\section*{Stationary perturbation theory for the $1/c^4$ energy: a three-site model of H$_2^+$}

The molecular ion H$_2^+$ of a hydrogen plasma has one electron in the field of two protons. Its relativistic energy can be expanded in powers of $1/c^2$ without removing the small component from the Dirac equation. The term in $1/c^4$ then follows from a functional that is stationary at the correct first-order wave function. Below, the functional is derived and then evaluated in a model with three sites and two links, where the Dirac problem can be solved in closed form.

\subsection*{1. Dirac equation and its expansion}

Set $\hbar=1$, hold the protons fixed, and count the energy $E$ from $mc^2$. Write the lower component of the Dirac spinor as $\chi/c$ and abbreviate $\Pi=\boldsymbol\sigma\cdot\mathbf p$. The Dirac equation becomes
\begin{equation}
(V-E)\varphi+\Pi^\dagger\chi=0,\qquad
\Pi\varphi-2m\chi+\frac{V-E}{c^2}\,\chi=0 .
\end{equation}
In the continuum $\Pi^\dagger=\Pi$. The dagger is kept because in the model $\Pi$ is a rectangular matrix.

Assume that the expansions
\begin{equation}
\varphi=\varphi_0+\frac{\varphi_2}{c^2}+\frac{\varphi_4}{c^4}+\dots,\quad
\chi=\chi_0+\frac{\chi_2}{c^2}+\frac{\chi_4}{c^4}+\dots,\quad
E=E_0+\frac{E_2}{c^2}+\frac{E_4}{c^4}+\dots
\end{equation}
exist, that all matrix elements below are finite, and that $\langle\varphi_0|\varphi_0\rangle=1$. The leading order gives
\begin{equation}
\chi_0=\frac{\Pi\varphi_0}{2m},\qquad
H_0\varphi_0=E_0\varphi_0,\qquad
H_0=V+\frac{\Pi^\dagger\Pi}{2m}.
\end{equation}
The next order gives
\begin{equation}
\chi_2=\frac{\Pi\varphi_2+(V-E_0)\chi_0}{2m},\qquad
(H_0-E_0)\varphi_2+s=0,
\end{equation}
with the source
\begin{equation}
s=\frac{\Pi^\dagger(V-E_0)\chi_0}{2m}-E_2\varphi_0 .
\end{equation}
Projecting the equation for $\varphi_2$ on $\varphi_0$ removes its first term, so $\langle\varphi_0|s\rangle=0$ and
\begin{equation}
E_2=\langle\chi_0|V-E_0|\chi_0\rangle .
\end{equation}

At order $1/c^4$ the two equations are
\begin{equation}
\begin{aligned}
(V-E_0)\varphi_4+\Pi^\dagger\chi_4&=E_2\varphi_2+E_4\varphi_0,\\
\Pi\varphi_4-2m\chi_4+(V-E_0)\chi_2-E_2\chi_0&=0 .
\end{aligned}
\end{equation}
Project the first on $\varphi_0$ and the second on $\chi_0$, and add. The terms with $\varphi_4$ and $\chi_4$ cancel by the leading-order equations. What remains is
\begin{equation}
E_4=\langle\chi_0|V-E_0|\chi_2\rangle-E_2\langle\chi_0|\chi_0\rangle-E_2\langle\varphi_0|\varphi_2\rangle .
\end{equation}

\subsection*{2. The functional}

For a trial function $\tilde\varphi$ in place of $\varphi_2$ define
\begin{equation}
F[\tilde\varphi]=\langle\tilde\varphi|H_0-E_0|\tilde\varphi\rangle
+2\,\mathrm{Re}\langle\tilde\varphi|s\rangle
+\frac{\langle\chi_0|(V-E_0)^2|\chi_0\rangle}{2m}-E_2\langle\chi_0|\chi_0\rangle .
\end{equation}
At $\tilde\varphi=\varphi_2$ the first term equals $-\langle\varphi_2|s\rangle$, which is real. Inserting $s$ and $\chi_2$ turns $F[\varphi_2]$ into the expression for $E_4$ above.

Now let $\tilde\varphi=\varphi_2+\delta$. The terms linear in $\delta$ cancel by the equation for $\varphi_2$, and
\begin{equation}
F[\varphi_2+\delta]=E_4+\langle\delta|H_0-E_0|\delta\rangle .
\end{equation}
Two results follow.
\begin{itemize}
\item $F$ is stationary at $\varphi_2$, and an error $\delta$ in the function enters the energy in second order.
\item If $E_0$ is the lowest eigenvalue of $H_0$ in a symmetry and $\delta$ belongs to that symmetry, the last term is not negative. Then $F$ is an upper bound to $E_4$.
\end{itemize}
Adding a multiple of $\varphi_0$ to the trial function leaves $F$ unchanged, so $\varphi_2$ may be taken orthogonal to $\varphi_0$.

\subsection*{3. Three sites and two links}

From here on atomic units are used ($\hbar=m=e=1$). The electron moves on a line along $x$ in the spin sector $\sigma_x=1$, where $\Pi$ reduces to $p_x$. The upper component lives on three sites: proton $A$, midpoint $M$ and proton $B$. The lower component lives on the links $AM$ and $MB$. The assumed spacing between neighbouring sites is 1 bohr. No links lead outward from $A$ and $B$.

The momentum becomes a difference of neighbouring amplitudes. After a constant phase is absorbed in $\chi$,
\begin{equation}
(\Pi\varphi)_{AM}=\varphi_A-\varphi_M,\qquad (\Pi\varphi)_{MB}=\varphi_M-\varphi_B .
\end{equation}
The potential is $-U$ on both proton sites and on both links, and zero on $M$. The assumed depth is $U=1.25$ hartree. The repulsion between the protons is a constant and is left out.

The ground state is even under exchange of $A$ and $B$ (gerade). In this symmetry the upper component has two amplitudes, one for $(A+B)/\sqrt2$ and one for $M$. The lower component has one, for $(AM-MB)/\sqrt2$. Hence
\begin{equation}
\Pi=\begin{pmatrix}1&-\sqrt2\end{pmatrix},\qquad
H_0=\begin{pmatrix}\tfrac12-U&-\tfrac1{\sqrt2}\\[2pt]-\tfrac1{\sqrt2}&1\end{pmatrix}.
\end{equation}
The eigenvalues are
\begin{equation}
\tfrac14\left(3-2U\pm\sqrt{4U^2+4U+9}\right).
\end{equation}
For the chosen $U$ they are $E_0=-1$ and $E_1=\tfrac54$, with eigenvectors
\begin{equation}
\varphi_0=\frac13\begin{pmatrix}2\sqrt2\\1\end{pmatrix},\qquad
\varphi_1=\frac13\begin{pmatrix}1\\-2\sqrt2\end{pmatrix}.
\end{equation}
Two upper amplitudes of one symmetry are the minimum for a nontrivial test: with one amplitude, $\varphi_2$ could be nothing but a multiple of $\varphi_0$.

\subsection*{4. The functional as a parabola}

The lower component is $\chi_0=\tfrac12\Pi\varphi_0=\sqrt2/6$, and on the links $V-E_0=-\tfrac14$. Therefore
\begin{equation}
E_2=-\tfrac14\,\chi_0^2,\qquad 10^3E_2=-13.889.
\end{equation}
The trial function is $\tilde\varphi=\beta\varphi_1$. With $\Pi\varphi_1=\tfrac53$ the coupling to the source is
\begin{equation}
\langle\varphi_1|s\rangle=\tfrac12\cdot\tfrac53\cdot\left(-\tfrac14\right)\chi_0,
\qquad 10^3\langle\varphi_1|s\rangle=-49.105.
\end{equation}
The functional is then a parabola in $\beta$:
\begin{equation}
F(\beta)=(E_1-E_0)\beta^2+2\beta\langle\varphi_1|s\rangle+F(0),\qquad
F(0)=\tfrac1{32}\chi_0^2-E_2\chi_0^2 .
\end{equation}
Its minimum lies at
\begin{equation}
\beta_*=-\frac{\langle\varphi_1|s\rangle}{E_1-E_0}=0.02182,
\end{equation}
and its value there is
\begin{equation}
E_4=F(0)-\frac{\langle\varphi_1|s\rangle^2}{E_1-E_0},\qquad
10^3E_4=1.4360.
\end{equation}
Since $\beta_*$ is positive, the correction raises the amplitude on the protons and lowers it at the midpoint. Trial values on either side of the minimum show the bound:

\begin{center}
\begin{tabular}{cc}
$\beta/\beta_*$ & $10^3F(\beta)$ in atomic units\\ \hline
0 & 2.5077\\
1/2 & 1.7040\\
1 & 1.4360\\
3/2 & 1.7040
\end{tabular}
\end{center}

The entries for $1/2$ and $3/2$ agree, because the excess over $E_4$ is $(E_1-E_0)(\beta-\beta_*)^2$.

With the physical value $c=1/\alpha$, where $\alpha$ is the fine-structure constant, the model's energy shifts are −0.0201 meV from $E_2/c^2$ and 1.11 × 10⁻⁷ meV from $E_4/c^4$.

\subsection*{5. Comparison with the full Dirac problem}

Eliminating the three gerade amplitudes from the Dirac equation gives one condition on $E$:
\begin{equation}
E(E+U)\left(2+\frac{E+U}{c^2}\right)=3E+2U .
\end{equation}
Put $E=-1+x$ and insert $U$. The condition can be solved for $1/c^2$:
\begin{equation}
\frac1{c^2}=\frac{x\left(\tfrac92-2x\right)}{(x-1)\left(x+\tfrac14\right)^2}=g_1x+g_2x^2+\dots
\end{equation}
The coefficients are $g_1=-72$ and $g_2=536$. Inverting the series gives
\begin{equation}
x=\frac1{g_1c^2}-\frac{g_2}{g_1^3c^4}+\dots
\end{equation}
Its coefficients, multiplied by $10^3$, are −13.889 and 1.4360. They coincide with $10^3E_2$ and $10^3E_4$ from the functional.

To make the terms visible, take an assumed reduced light speed $c=2$ atomic units and diagonalise the Dirac matrix
\begin{equation}
\begin{pmatrix}-U&0&c\\0&0&-\sqrt2\,c\\c&-\sqrt2\,c&-U-2c^2\end{pmatrix}.
\end{equation}
The lowest eigenvalue belongs to the negative-energy branch. The middle one is the electronic ground state:

\begin{center}
\begin{tabular}{lc}
Energy & hartree\\ \hline
$E_0+E_2/c^2$ & −1.0034722\\
$E_0+E_2/c^2+E_4/c^4$ & −1.0033825\\
Dirac matrix & −1.0033852
\end{tabular}
\end{center}

The $1/c^4$ term brings the series closer to the eigenvalue.

How well does the series follow the Dirac eigenvalue when $c$ is reduced further? The plot shows the energy shift from $E_0$ against $c$, with the depth $U=1.25$ hartree and the spacing 1 bohr held fixed. Towards small $c$ the series through $1/c^2$ falls below the Dirac result and the series through $1/c^4$ rises above it, but the latter stays closer over the whole range shown.

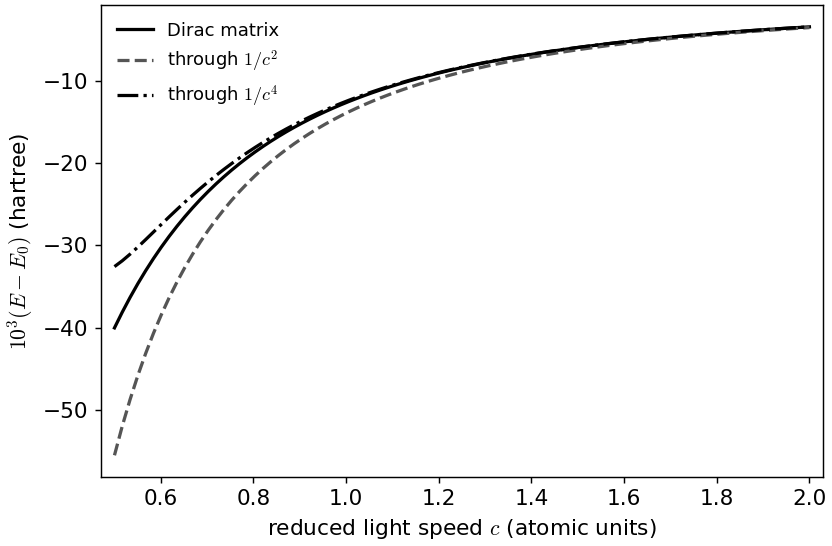

\subsection*{6. Why the symmetry condition matters}

The state $\varphi_u=(A-B)/\sqrt2$ is odd under exchange (ungerade). It is the one upper amplitude of its symmetry and has $E_0=-\tfrac34$, above the gerade ground state. Here $\langle\chi_0|\chi_0\rangle=\tfrac14$ and $V-E_0=-\tfrac12$ on the links, so $E_2=-\tfrac18$ and $E_4=\tfrac1{16}$. The Dirac equation for this state gives
\begin{equation}
E=-U+c^2\left(\sqrt{1+\frac1{c^2}}-1\right)
=-U+\frac12-\frac1{8c^2}+\frac1{16c^4}+\dots,
\end{equation}
in agreement with both values.

Now admit a trial function of the wrong symmetry, $\tilde\varphi=b\varphi_0$ with the gerade $\varphi_0$. The source is ungerade, so the linear term vanishes and
\begin{equation}
F=\frac1{16}-\frac{b^2}{4}.
\end{equation}
This lies below $E_4$ for every $b\neq0$ and has no lower limit. Restricting the trial function to ungerade symmetry restores the bound.

The upper gerade state shows the other condition. Its energy is not the lowest of its symmetry, and an error $\delta=b\varphi_0$ changes its functional by $-\tfrac94b^2$. The functional is still stationary at the correct function, but it has a maximum there.

\subsection*{7. The same functional for a Coulomb field}

For one point nucleus of charge $Z$, the 1s state has $V=-Z/r$, $\varphi_0\propto e^{-Zr}$ and $E_0=-Z^2/2$. Equation by equation, the steps of Section 1 give $\langle\chi_0|\chi_0\rangle=Z^2/4$ and $E_2=-Z^4/8$. Take the trial function
\begin{equation}
\tilde\varphi=-qZ^2\varphi_0\ln r .
\end{equation}
The quadratic term of $F$ is $q^2Z^6$, the linear term is $-qZ^6$, and the terms without $\tilde\varphi$ add up to $3Z^6/16$. Hence
\begin{equation}
F=Z^6\left(q^2-q+\frac3{16}\right).
\end{equation}
The minimum is at $q=\tfrac12$, which gives
\begin{equation}
\varphi_2=-\frac{Z^2}{2}\varphi_0\ln r,\qquad E_4=-\frac{Z^6}{16}.
\end{equation}
This $\varphi_2$ satisfies $(H_0-E_0)\varphi_2+s=0$ at every $r>0$. The energy agrees with the $1/c^4$ term of the Dirac energy $c^2\left(\sqrt{1-Z^2/c^2}-1\right)$.

In the three-site model and in the Coulomb field, $F$ has the same structure: a parabola whose curvature comes from $H_0-E_0$, whose slope comes from the source $s$, and whose minimum is $E_4$. The sign of $E_4$ differs between the two cases: it is positive for the ground state of the three-site model and negative for the 1s state.